Critical volume and barrier for a strained Ge island: a model with one size and one relaxation mode

What I want to show

An island of fixed shape and volume V has the excess energy

G(V) = a V^(2/3) − b V, with a > 0 and b > 0.

Here a is the surface cost coefficient and b is the elastic energy released per volume. The claim is that G has a maximum at

V* = (2a/3b)³, with the height G* = 4a³/(27b²).

I build a Ge island with {105} facets on Si(001) from two coordinates, its base length L and one relaxation strain u. I solve it without using the claim, then read off a and b and compare.

Premises and conventions

The island is a square pyramid with base side L and four {105} facets. It sits on a flat Ge wetting layer, which also supplies its material. G is the energy of the island minus the energy of the same Ge in the flat layer, so G = 0 at L = 0. Volumes are measured in the unrelaxed state, and elasticity is linear.

The surface energies are constants, independent of strain and of layer thickness. Edges cost nothing. I use the facet slope of the undistorted cubic lattice. The wetting layer enters as a surface and a reservoir; the change of its own strain under the island is left out of the model.

Step 1: geometry

The facet normal (1,0,5) makes an angle θ with the normal of (001), where tan θ = 1/5. The height is therefore (L/2)(1/5) = L/10, and

V = (1/3) L² (L/10) = L³/30.

The four facets project onto the base, so their total area is L²/cos θ = L² √26/5. They replace an area L² of flat surface. With facet energy γf and wetting-layer energy γw, the surface cost is

ΓL², Γ = (√26/5) γf − γw.

I take the assumed values γf = 1.0 J/m² and γw = 1.0 J/m². They give Γ = 0.0198 J/m², or 0.124 eV/nm². This is positive although the two energies per area are equal, because the inclined facets have more area than the base.

Step 2: elastic energy of a block

Let a cubic crystal have equal in-plane strains e along [100] and [010], a vertical strain z, and no shear. Its energy density is

w = (C11 + C12) e² + (1/2) C11 z² + 2 C12 e z.

With no vertical stress, ∂w/∂z = 0 gives z = −2(C12/C11)e. Inserting this,

w = M e², M = C11 + C12 − 2 C12²/C11.

For Ge, the compiled values C11 = 129 GPa and C12 = 48 GPa (Råsander 2015) give Mf = 141 GPa. For Si, C11 = 165.64 GPa and C12 = 63.94 GPa (Oses 2018) give Ms = 180 GPa.

Step 3: the one relaxation mode

In the flat layer the Ge has the in-plane strain −ε, with an assumed misfit ε = 0.04. Negative strain means compression. Its energy density is Mf ε².

Under the island I let a Si block of base L² and depth δL take part, with an assumed δ = 0.1. Island and block expand together by the in-plane strain u. Each is uniformly strained and free of vertical stress. The island strain becomes −ε + u, and the block strain becomes u. The block has no elastic coupling to the Si around it. These constraints define the model.

The excess energy is then

G(L,u) = ΓL² + (L³/30) Mf [(ε − u)² − ε²] + δL³ Ms u².

I collect the stiffness of the Si block in one pure number,

κ = 30δMs/Mf = 3.83.

This gives

G(L,u) = ΓL² + (L³/30) Mf [(1 + κ)u² − 2εu].

Completing the square separates the mode:

G(L,u) = ΓL² − bL³/30 + (L³/30) Mf (1 + κ)(u − u*)²,

u* = ε/(1 + κ), b = Mf ε²/(1 + κ).

For every L > 0 the lowest energy lies at the same u*. Its independence of L is what makes the released energy proportional to volume. The numbers are u* = 0.00829 and b = 0.292 eV/nm³. The released fraction of the original strain energy is b/(Mf ε²) = 1/(1 + κ) = 0.207.

Step 4: solving for the critical island

At u = u* I have G(L) = ΓL² − bL³/30. Its derivative is

dG/dL = 2ΓL − bL²/10 = L(2Γ − bL/10).

It is positive below L* = 20Γ/b and negative above, so L* is the maximum. The closed results are

L* = 20Γ/b,
V* = L*³/30 = 800Γ³/(3b³),
G* = ΓL*² − bL*³/30 = ΓL*² (1 − 2/3) = 400Γ³/(3b²).

With the numbers above:

L* = 8.46 nm
height L*/10 = 0.846 nm
V* = 20.2 nm³
G* = 2.95 eV

These sizes and energies belong to the model, since γf, γw, ε and δ are assumed.

Step 5: comparison with the general statement

From V = L³/30 I have L² = (30V)^(2/3). The energy at u* is therefore exactly aV^(2/3) − bV, with

a = 30^(2/3) Γ = 1.19 eV/nm².

For the general form, dG/dV = (2/3)aV^(−1/3) − b vanishes at V^(1/3) = 2a/(3b). The derivative decreases with V, so this is a maximum. Inserting it,

G* = 4a³/(9b²) − 8a³/(27b²) = 4a³/(27b²).

Now a³ = 900Γ³. The general volume becomes (8/27)(900Γ³/b³) = 800Γ³/(3b³), and the general barrier becomes (4/27)(900Γ³/b²) = 400Γ³/(3b²). Both agree with Step 4 identically, for any positive Γ and b.

Is G* really the barrier when u can move?

The last term of the separated energy is never negative. Hence G(L,u) ≥ ΓL² − bL³/30 for every u. A state with G < 0 must have L > 30Γ/b = (3/2)L*. Any continuous path from L = 0 to such a state crosses L = L*, where its energy is at least G*. The path with u = u* throughout has exactly G* as its highest energy. So no path has a lower pass.

The second derivatives at the pass say the same. Along L the value is −2Γ, along u it is (L*³/15) Mf (1 + κ) > 0, and the mixed derivative is zero. The pass is a saddle with one falling direction, the size.

The mode cannot be dropped. With u held at 0, G = ΓL² rises for all L and there is no critical volume. If u is held at u*/2, the release per volume is (3/4)b. The barrier is then (16/9)G* = 5.24 eV.

The energy along the path

With y = L/L*, the surface cost is 3y²G* and the released energy is 2y³G*. Thus G = G*(3y² − 2y³).

y | L (nm) | V (nm³) | surface cost (eV) | released (eV) | G (eV)
1/2 | 4.23 | 2.52 | 2.21 | 0.737 | 1.47
1 | 8.46 | 20.2 | 8.84 | 5.89 | 2.95
3/2 | 12.7 | 68.1 | 19.9 | 19.9 | 0
2 | 16.9 | 161 | 35.4 | 47.2 | −11.8

At the maximum the released energy has paid two thirds of the surface cost, and G* = bV*/2. The island has to grow to (27/8)V* before its excess energy returns to zero. Between V* and that volume G is still positive, but further growth already lowers it.

How the assumed parameters enter

Misfit: κ does not contain ε, so b ∝ ε². At fixed Γ and κ this gives V* ∝ ε⁻⁶ and G* ∝ ε⁻⁴. Half the misfit multiplies the critical volume by 64 and the barrier by 16.

Surface energies: G* ∝ Γ³, and Γ is a difference of two larger terms. Raising γf by 1 percent at fixed γw multiplies G* by 3.48.

Substrate block: G* ∝ (1 + κ)² and κ ∝ δ. Doubling δ multiplies G* by 3.21. A deeper block is harder to stretch, so less strain energy is released.

A second shape: a hut twice as long as wide

I keep all four {105} facets but take the base as L by 2L, with a ridge of length L. The volume is a central prism plus two pyramid halves:

V = L³/20 + L³/30 = L³/12.

The surface cost is 2ΓL². The Si block now has base 2L² and, as before, depth δL. This changes the stiffness number to κ₂ = 24δMs/Mf = 3.06. The same minimisation over u gives

a₂ = 2 · 12^(2/3) Γ = 1.30 eV/nm²,
b₂ = Mf ε²/(1 + κ₂) = 0.347 eV/nm³.

The general formulas then give V* = 15.4 nm³ and G* = 2.67 eV. The short side at the maximum is 5.69 nm. Solving dG/dL = 0 directly for G = 2ΓL² − b₂L³/12 gives L* = 16Γ/b₂, which is the same length.

Each shape has a single energy maximum, and the hut's is lower and lies at a smaller volume than the pyramid's. The curves show G = aV^(2/3) − bV against V, with u at its minimising value for each shape, and the vertical lines mark the two critical volumes. Held fixed are ε = 0.04, δ = 0.1, γf = 1.0 J/m² and γw = 1.0 J/m².

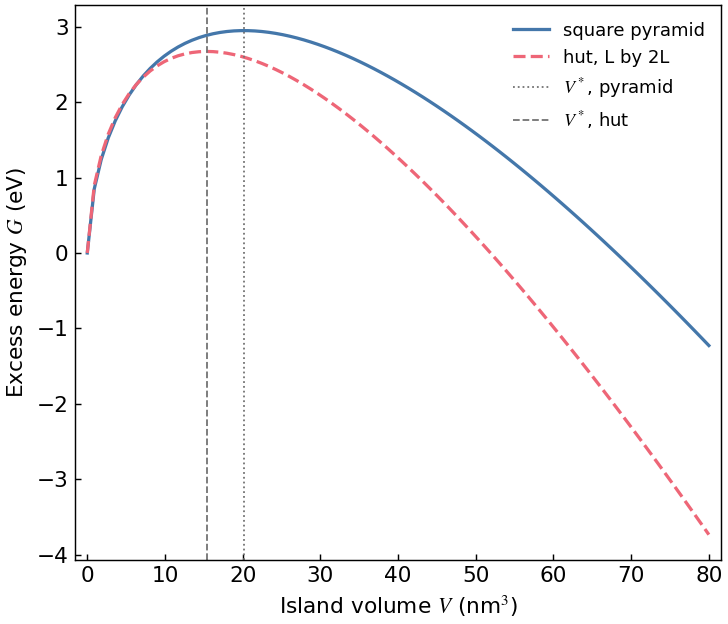

In this model the elongated hut has the lower barrier of the two. Its surface coefficient a₂ is larger than a, but its release b₂ is larger than b as well, and the second change wins. The shape enters through a and b alone. Once it is fixed, the critical volume is (2a/3b)³ and the barrier is 4a³/(27b²).